OPTIMUM BORON SHARE FOR ETCHING In₂O₃ IN A BCl₃/Cl₂ PLASMA

1. Model and conventions

Surface: In₂O₃ on a heated chuck. Premise: the chuck is hot enough that products leave as fast as they form, so supply sets the rate.

Reactive flux: Cl atoms and BCl radicals, J in total (particles per area and time).
  f = share of BCl in J
  1 − f = share of Cl atoms in J
J is held fixed while f is varied. Cl₂ molecules and all other species are taken as unreactive and are not part of J.

Assumed net reaction:
  In₂O₃ + 3 BCl + 6 Cl → 2 InCl₃ + 3 BOCl

Boron takes the oxygen away, free chlorine takes the indium away. Per formula unit:
  a = 6 free Cl atoms
  b = 3 BCl radicals

Sticking: s_c for Cl, s_b for BCl = fraction of arriving particles available for reaction. Whatever is in surplus returns to the gas unreacted.

R = formula units removed per area and time. Etch speed v = R/n, with n the number of formula units per volume.

Assumed parameters of the model:
  s_c = 0.5
  s_b = 0.2
  J = 5 × 10¹⁶ cm⁻² s⁻¹
  n = 1.5 × 10²² cm⁻³
All numbers below are results of this model.

2. WRONG ATTEMPT (its answer is false)

(W1) Boron supply allows
  R ≤ s_b f J / 3

(W2) Chlorine arrives as Cl and also inside BCl, so chlorine supply allows
  R ≤ [s_c (1 − f) + s_b f] J / 6

(W3) The bound W1 rises with f. The bound W2 falls with f, since s_b < s_c here. The smaller of the two therefore peaks where they meet:
  s_c (1 − f) + s_b f = 2 s_b f
  s_c (1 − f) = s_b f

(W4) Wrong answer:
  f_w = s_c / (s_c + s_b) = 0.714
  R_w = J s_b s_c / [3 (s_c + s_b)]
  v_w = 1.59 nm/s

3. Symptom: chlorine does not balance

Count every Cl atom at the claimed optimum.

In: by W2, taken as an equality, the available Cl and BCl together bring 6 R_w chlorine atoms per area and time.

Out: each formula unit sends off 2 InCl₃ (6 Cl) and 3 BOCl (3 Cl). Total 9 R_w.

More chlorine leaves than arrives. The shortfall is 3 R_w, one atom for each BCl consumed.

Second sign, at f = 1 (no free Cl at all): W1 and W2 together still allow R = s_b J/6. The products would then carry 9 s_b J/6 = 3 s_b J/2 chlorine atoms, while the available BCl brings s_b J.

4. Faulty line

W2. The chlorine atom in BCl leaves with the boron, as BOCl. The boron supply in W1 already uses the whole radical, chlorine included. W2 spends the same atom again, on indium.

The demand of 6 in W2 is the demand for free chlorine. The supply set against it has to be free chlorine too.

5. Mended derivation

Keep a and b general, with a and b positive.

Step 1. Boron supply:
  R ≤ s_b f J / b

Step 2. Free-chlorine supply:
  R ≤ s_c (1 − f) J / a

Step 3. The scarcer supply sets the rate:
  R(f) = J · min[ s_b f / b , s_c (1 − f) / a ]

Step 4. The first term rises from 0 with f, the second falls to 0 at f = 1. They cross once. Left of the crossing boron limits and R rises; right of it chlorine limits and R falls. The crossing is the maximum.

Step 5. At the crossing:
  a s_b f = b s_c (1 − f)
  f* = b s_c / (b s_c + a s_b)

Step 6. Insert f* in the boron term:
  R_max = J s_b s_c / (b s_c + a s_b)

For a = 6, b = 3:
  f* = s_c / (s_c + 2 s_b) = 0.556
  R_max = J s_b s_c / [3 (s_c + 2 s_b)]
  v_max = 1.23 nm/s

Balance check at f*: free Cl brings 6 R_max and BCl brings 3 R_max, in total 9 R_max. The products carry 9 R_max. The books close.

6. Size of the error

Set the plasma to f_w. Since f_w > f*, chlorine limits, and the model delivers
  R(f_w) = s_c (1 − f_w) J / 6 = J s_b s_c / [6 (s_c + s_b)] = R_w / 2

The promised rate is twice the delivered one. The factor 2 is a/(a − b) and does not depend on the sticking values.

BCl share f is varied from 0 to 1, and the etch speed v is plotted for the wrong bounds and for the mended model, with s_c = 0.5, s_b = 0.2, J = 5 × 10¹⁶ cm⁻² s⁻¹ and n = 1.5 × 10²² cm⁻³ held fixed. Both curves rise together up to f*. Beyond it the mended one falls to 0 at f = 1, while the wrong one climbs on to its false peak at f_w.

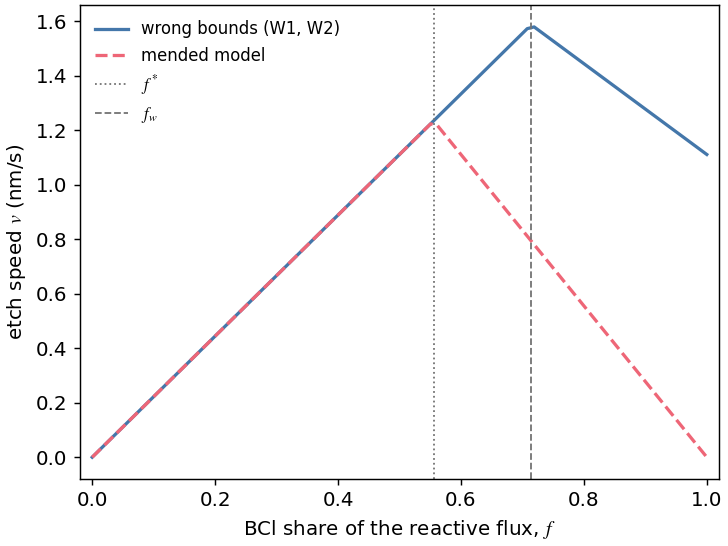

                             f            v in nm/s
  Wrong promise              0.714        1.59
  Delivered at that share    0.714        0.794
  True optimum               0.556        1.23

Boron share set too high by 28.6 %.
Maximum rate overstated by 28.6 %.
Etch speed lost by running at f_w instead of f*: 35.7 %.

7. From flux share to BCl₃ share of the gas

f counts particles at the surface. The gas panel sets g, the BCl₃ share of the molecules fed in. The link needs a further model:
  each BCl₃ yields BCl + 2 Cl
  each Cl₂ yields 2 Cl
  a Cl atom reaches the surface as an atom with t times the probability of a BCl radical; assumed t = 0.1

Per molecule fed, BCl arrives in proportion to g. Cl arrives in proportion to t [2g + 2(1 − g)] = 2t. Hence
  f = g / (g + 2t)
  g = 2t f / (1 − f)

The total feed is scaled as 1/(g + 2t), which keeps J fixed.

With f* from section 5 and a = 6, b = 3:
  g* = t s_c / s_b = 0.250
With the wrong share f_w:
  g_w = 2 t s_c / s_b = 0.500

The slip doubles the BCl₃ share dialled in.

The two Cl atoms split off from BCl₃ do belong to the free-chlorine supply. They arrive on their own and are counted there once. The atom still bound in BCl is the one that must stay out.

8. Rule for other radicals

Let the boron carrier be BClₓ with x = 1, 2 or 3, and let the products stay the same:
  In₂O₃ + 3 BClₓ + (9 − 3x) Cl → 2 InCl₃ + 3 BOCl

So b = 3 and a = 9 − 3x. Chlorine that BClₓ hands to indium is credited by lowering a, and is then left out of the free-chlorine supply.

  x = 1: a = 6
  x = 2: a = 3
  x = 3: a = 0; free chlorine sets no bound, the boron bound alone remains, and the optimum is f = 1 with R_max = s_b J/3

Each chlorine atom enters the books once: as a lower demand or as a supply.